# Normal ordering of powers of the oscillator coordinate

## 1. Premises and conventions

**System.** One harmonic mode of mass $M>0$ and angular frequency $\omega>0$, with coordinate $x$ on the whole real line:

$$H_0=\frac{p^2}{2M}+\frac{M\omega^2x^2}{2},\qquad [x,p]=i\hbar .$$

**Length unit and ladder operators.**

$$\ell=\sqrt{\frac{\hbar}{2M\omega}},\qquad a=\frac{x}{2\ell}+\frac{i\ell p}{\hbar},\qquad a^\dagger=\frac{x}{2\ell}-\frac{i\ell p}{\hbar}.$$

- Adding the two gives $x=\ell q$ with $q=a+a^\dagger$.
- The commutator is $[a,a^\dagger]=-\frac{i}{2\hbar}[x,p]+\frac{i}{2\hbar}[p,x]=\frac12+\frac12=1$.
- The normalised eigenstates $|v\rangle$, $v=0,1,2,\dots$, obey
$$H_0|v\rangle=\hbar\omega\left(v+\tfrac12\right)|v\rangle,\quad a|v\rangle=\sqrt v\,|v-1\rangle,\quad a^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle,$$
and $a|0\rangle=0$.

**Domain.** Operators act on finite linear combinations of the $|v\rangle$. Polynomials in $a$ and $a^\dagger$ map this space into itself, so all products below are defined.

**Normal ordering.** $\mathcal N[\cdot]$ acts on a written product of the symbols $a,a^\dagger$. It moves every $a^\dagger$ to the left of every $a$ and adds no commutator term. It is extended linearly to sums of products.

- Example: $\mathcal N[aa^\dagger]=a^\dagger a$, while as operators $aa^\dagger=a^\dagger a+1$.
- Hence a product must be written out in symbols before $\mathcal N$ is applied. Replacing $aa^\dagger$ by $a^\dagger a+1$ inside the bracket would change the result by 1.

**Normal-ordered powers.** Inside $\mathcal N$ the order of the symbols is irrelevant, so the binomial theorem applies:

$$P_n\equiv\mathcal N[(a+a^\dagger)^n]=\sum_{j=0}^{n}\binom nj (a^\dagger)^j a^{\,n-j},\qquad P_0=1,\quad P_1=q. \tag{1}$$

**Goal.** Write the ordinary power $q^n$ in terms of the $P_r$, then read off expectation values.

## 2. Multiplication by one more factor

**Step 1: commutator with a power.** For $j\ge1$,

$$[a,(a^\dagger)^j]=j(a^\dagger)^{j-1}. \tag{2}$$

Induction: the case $j=1$ is $[a,a^\dagger]=1$. If (2) holds for $j$, the product rule gives

$$[a,(a^\dagger)^{j+1}]=[a,(a^\dagger)^j]a^\dagger+(a^\dagger)^j[a,a^\dagger]=j(a^\dagger)^j+(a^\dagger)^j=(j+1)(a^\dagger)^j .$$

**Step 2: $a$ from the left.** Move $a$ through $(a^\dagger)^j$ with (2):

$$aP_n=\sum_{j=0}^n\binom nj(a^\dagger)^ja^{\,n+1-j}+\sum_{j=1}^n j\binom nj(a^\dagger)^{j-1}a^{\,n-j}.$$

In the second sum use $j\binom nj=n\binom{n-1}{j-1}$ and set $i=j-1$:

$$n\sum_{i=0}^{n-1}\binom{n-1}{i}(a^\dagger)^i a^{\,n-1-i}=nP_{n-1}.$$

**Step 3: $a^\dagger$ from the left.** The result is already ordered:

$$a^\dagger P_n=\sum_{j=0}^n\binom nj(a^\dagger)^{j+1}a^{\,n-j}.$$

**Step 4: add.** In the ordered terms of degree $n+1$, the coefficient of $(a^\dagger)^ja^{\,n+1-j}$ is

$$\binom nj+\binom n{j-1}=\binom{n+1}{j},$$

with binomials outside their range equal to zero. These terms form $P_{n+1}$. Therefore

$$\boxed{\,qP_n=P_{n+1}+nP_{n-1}\,} \tag{3}$$

For $n=0$ the last term is absent.

**Reading as contractions.** Define the contraction of two factors as their product minus its normal-ordered form. For $aa^\dagger$ it is 1; for $aa$, $a^\dagger a^\dagger$ and $a^\dagger a$ it is 0. By linearity the contraction of $q$ with $q$ is 1. Equation (3) says: the new factor stays uncontracted, or it is contracted with one of the $n$ factors in $P_n$.

## 3. The power formula

**Claim.** For every integer $n\ge0$,

$$\boxed{\,(a+a^\dagger)^n=\sum_{k=0}^{\lfloor n/2\rfloor}C_{n,k}\,\mathcal N[(a+a^\dagger)^{n-2k}],\qquad C_{n,k}=\frac{n!}{2^k\,k!\,(n-2k)!}\,} \tag{4}$$

**Start.** For $n=0$ both sides are 1.

**Induction step.** Assume (4) for $n$. Multiply by $q$ from the left and use (3):

$$q^{n+1}=\sum_k C_{n,k}\left[P_{n+1-2k}+(n-2k)P_{n-1-2k}\right].$$

The operator $P_{n+1-2k}$ arises from the first term with index $k$ and from the second term with index $k-1$. Its coefficient is

$$C_{n,k}+(n-2k+2)\,C_{n,k-1}.$$

Bring both parts to the same denominator:

$$C_{n,k}=\frac{n!\,(n+1-2k)}{2^kk!\,(n+1-2k)!},$$

$$(n-2k+2)C_{n,k-1}=\frac{n!}{2^{k-1}(k-1)!\,(n+1-2k)!}=\frac{n!\,2k}{2^kk!\,(n+1-2k)!}.$$

The numerators add to $n!\,(n+1)=(n+1)!$, so the coefficient is $C_{n+1,k}$.

**Edges.**

- $k=0$: the second part is absent, and its numerator contains $2k=0$.
- $n$ odd and $k=(n+1)/2$: the first part is absent, and its numerator contains $n+1-2k=0$.
- $n$ even and $k=n/2$ in the sum for $q^{n+1}$: the factor $n-2k=0$ removes the undefined $P_{-1}$.

The induction is complete.

**Pair count.** Choose the $2k$ contracted factors out of $n$ in $\binom{n}{2k}$ ways. Their $(2k)!$ orderings give each pairing $2^kk!$ times: two orders within each pair and $k!$ orders of the pairs. Thus

$$\binom n{2k}\frac{(2k)!}{2^kk!}=\frac{n!}{2^kk!(n-2k)!}=C_{n,k}.$$

Equation (4) is Wick's theorem for $n$ equal factors: a sum over all sets of $k$ disjoint contractions, each of value 1.

**First cases.**

$$q^2=P_2+1,\qquad q^3=P_3+3P_1,\qquad q^4=P_4+6P_2+3 .$$

## 4. Generating function and inverse

Multiply (4) by $t^n/n!$ and sum over $n$ as a formal power series in $t$. With $r=n-2k$ the double sum factorises:

$$e^{tq}=\sum_{k,r\ge0}\frac{t^{2k}}{2^kk!}\frac{t^r}{r!}P_r=e^{t^2/2}\sum_{r\ge0}\frac{t^r}{r!}P_r .$$

Inserting (1), with $\binom rj/r!=1/[j!(r-j)!]$, factorises the remaining sum:

$$e^{t(a+a^\dagger)}=e^{t^2/2}\,e^{ta^\dagger}e^{ta}. \tag{5}$$

Multiplying by $e^{-t^2/2}$ and comparing coefficients of $t^n/n!$ inverts (4):

$$\mathcal N[q^n]=\sum_{k=0}^{\lfloor n/2\rfloor}(-1)^kC_{n,k}\,q^{n-2k}. \tag{6}$$

Rearranged, (3) reads $P_{n+1}=qP_n-nP_{n-1}$. This is the recursion of the Hermite polynomials $\mathrm{He}_n$ in the convention $\mathrm{He}_0(y)=1$, $\mathrm{He}_1(y)=y$. The starting values agree, so

$$\mathcal N[q^n]=\mathrm{He}_n(q),\qquad \mathrm{He}_n(y)=2^{-n/2}H_n(y/\sqrt2),$$

where $H_n$ has leading term $2^ny^n$.

## 5. Ground-state moments

For $r\ge1$ each term of $P_r$ has an $a$ on the far right or an $a^\dagger$ on the far left. Since $a|0\rangle=0$ and $\langle0|a^\dagger=0$,

$$\langle0|P_r|0\rangle=\delta_{r0}.$$

In (4) the term $n=2k$ survives. For odd $n$ there is no such term and the moment vanishes. For $n=2m$,

$$\langle0|q^{2m}|0\rangle=\frac{(2m)!}{2^mm!}=(2m-1)!!,$$

because dividing $(2m)!$ by the product of its even factors, $2^mm!$, leaves the odd ones. By convention $(-1)!!=1$. With $x=\ell q$,

$$\boxed{\,\langle0|x^{2m}|0\rangle=(2m-1)!!\left(\frac{\hbar}{2M\omega}\right)^m\,} \tag{7}$$

**Check in position space.** With $p=-i\hbar\,d/dx$, the condition $a\psi_0=0$ becomes

$$\ell\,\psi_0'=-\frac{x}{2\ell}\psi_0\quad\Rightarrow\quad |\psi_0(x)|^2=\frac{e^{-x^2/2\ell^2}}{\ell\sqrt{2\pi}} .$$

Call the moments of this density $\mu_{2m}$. For $m\ge1$, integration by parts gives $\mu_{2m}=(2m-1)\ell^2\mu_{2m-2}$; the boundary terms vanish through the Gaussian. With $\mu_0=1$ this reproduces (7).

## 6. Moments in the state $|v\rangle$

**Diagonal elements of $P_n$.** The term $(a^\dagger)^ja^{\,n-j}$ changes the quantum number by $2j-n$. A diagonal element requires $n=2r$ and $j=r$.

- Applying $a$ repeatedly, for $r\le v$: $a^r|v\rangle=\sqrt{v!/(v-r)!}\;|v-r\rangle$.
- For $r>v$: $a^r|v\rangle=0$.

The squared norm of $a^r|v\rangle$ gives, for $r\le v$,

$$\langle v|P_{2r}|v\rangle=\binom{2r}{r}\frac{v!}{(v-r)!}, \tag{8}$$

and zero for $r>v$.

**General even power.** Put $n=2m$ and $k=m-r$ in (4), then insert (8). The factor $(2r)!$ cancels, and $v!/(v-r)!=r!\binom vr$:

$$\langle v|q^{2m}|v\rangle=\frac{(2m)!}{2^m}\sum_{r=0}^{m}\frac{2^r}{r!\,(m-r)!}\binom vr. \tag{9}$$

Here $\binom vr=0$ for $r>v$. Odd powers have zero diagonal elements, since (4) then contains odd $P_r$ alone.

**Fourth power.** From $q^4=P_4+6P_2+3$ and (8):

$$\langle v|P_4|v\rangle=6v(v-1),\qquad \langle v|P_2|v\rangle=2v,$$

$$\boxed{\,\langle v|(a+a^\dagger)^4|v\rangle=6v(v-1)+12v+3=6v^2+6v+3\,} \tag{10}$$

The expression $6v(v-1)$ vanishes at $v=0$ and $v=1$, so it covers those cases too.

**Check by a norm.** Since $q$ is Hermitian, (10) is the squared norm of

$$q^2|v\rangle=\sqrt{(v+1)(v+2)}\,|v+2\rangle+(2v+1)|v\rangle+\sqrt{v(v-1)}\,|v-2\rangle .$$

The squares add to

$$(v^2+3v+2)+(4v^2+4v+1)+(v^2-v)=6v^2+6v+3 .$$

## 7. First-order quartic shift

**Premise.** $H=H_0+gx^4$ with real $g\ge0$. Expand level and state as formal power series in $g$:

$$E=E_v^{(0)}+gE'+\dots,\qquad |\psi\rangle=|v\rangle+g|\phi\rangle+\dots$$

The terms of order $g$ in $H|\psi\rangle=E|\psi\rangle$ are

$$(H_0-E_v^{(0)})|\phi\rangle+(x^4-E')|v\rangle=0 .$$

Project on $\langle v|$. The first term vanishes because $\langle v|H_0=E_v^{(0)}\langle v|$. Hence $E'=\langle v|x^4|v\rangle$.

The remaining components are solved by

$$|\phi\rangle=\sum_{u\ne v}|u\rangle\frac{\langle u|x^4|v\rangle}{E_v^{(0)}-E_u^{(0)}} .$$

The sum is finite because $x^4$ changes the quantum number by at most 4. The denominators are nonzero because the levels of $H_0$ are nondegenerate.

**Result.** With $x^4=\ell^4q^4$ and (10),

$$\boxed{\,\Delta E_v=\varepsilon\,(6v^2+6v+3),\qquad \varepsilon=g\ell^4=\frac{g\hbar^2}{4M^2\omega^2}\,} \tag{11}$$

The matrix element (10) is a pure number; the prefactor $\varepsilon$ turns it into an energy.

**Transition $v\to v+1$.** Subtracting neighbouring shifts,

$$\Delta E_{v+1}-\Delta E_v=6(2v+1)\varepsilon+6\varepsilon=12(v+1)\varepsilon. \tag{12}$$

For $g>0$ the first-order spacings grow linearly with $v$.

## 8. Numerical illustration: a model H$_2$ stretch

**Model.** Two equal masses $m_{\mathrm H}$ vibrate along their axis without rotation. The coordinate $x$ is the change of their separation, extended to the whole real line. The potential is $M\omega^2x^2/2+gx^4$, with no cubic term.

**Inputs.**

- Harmonic wavenumber of the model: $\tilde\nu=$ 4401 cm$^{-1}$.
- Atomic mass: $m_{\mathrm H}=$ 1.00783 amu.
- Assumed quartic coefficient: $g=$ 20 eV Å$^{-4}$.

**Mass and frequency.** The relative motion of two equal masses has reduced mass $M=m_{\mathrm H}^2/(2m_{\mathrm H})=m_{\mathrm H}/2=$ 0.5039 amu. The angular frequency is $\omega=2\pi c\tilde\nu=$ 8.29 × 10¹⁴ s$^{-1}$, with $c$ the speed of light.

**Ground-state moments.** From (7) with $m=1$, the root-mean-square displacement is

$\langle0|x^2|0\rangle^{1/2}=\ell=$ 0.0872 Å.

With $m=2$,

$\langle0|x^4|0\rangle=3\ell^4=$ 1.73 × 10⁻⁴ Å$^4$.

**Energy scale.** Dividing by $hc$ converts energies to wavenumbers:

$\varepsilon/hc=g\ell^4/hc=$ 9.32 cm$^{-1}$.

**First-order shifts.**

| Quantity | Formula | Value / cm$^{-1}$ |
|---|---|---|
| Shift of $v=0$ | $3\varepsilon/hc$ | 28.0 |
| Shift of $v=1$ | $15\varepsilon/hc$ | 140 |
| Shift of the transition $0\to1$ | $12\varepsilon/hc$ | 112 |
| Transition $0\to1$ to first order | $\tilde\nu+12\varepsilon/hc$ | 4512.8 |

The shifts rest on the assumed $g$ and belong to the model. By (11) they are proportional to $g$, so doubling $g$ doubles each of the first three entries.

The first-order line lies above the numerically diagonalised result, and the gap between them widens as $g$ grows. Both curves show the shift of the transition $0\to1$ against $g$, with $\tilde\nu=$ 4401 cm$^{-1}$ and $m_{\mathrm H}=$ 1.00783 amu held fixed; the diagonalisation uses the twelve lowest states of $H_0$. The vertical line marks the assumed $g=$ 20 eV Å$^{-4}$ of the table.

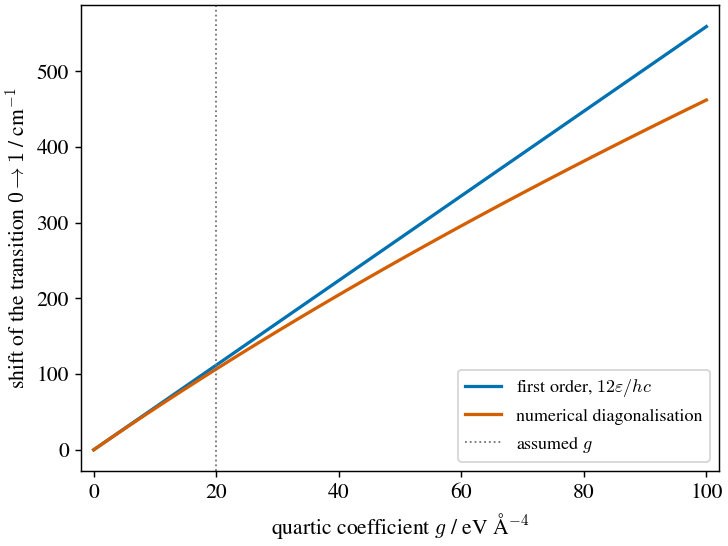

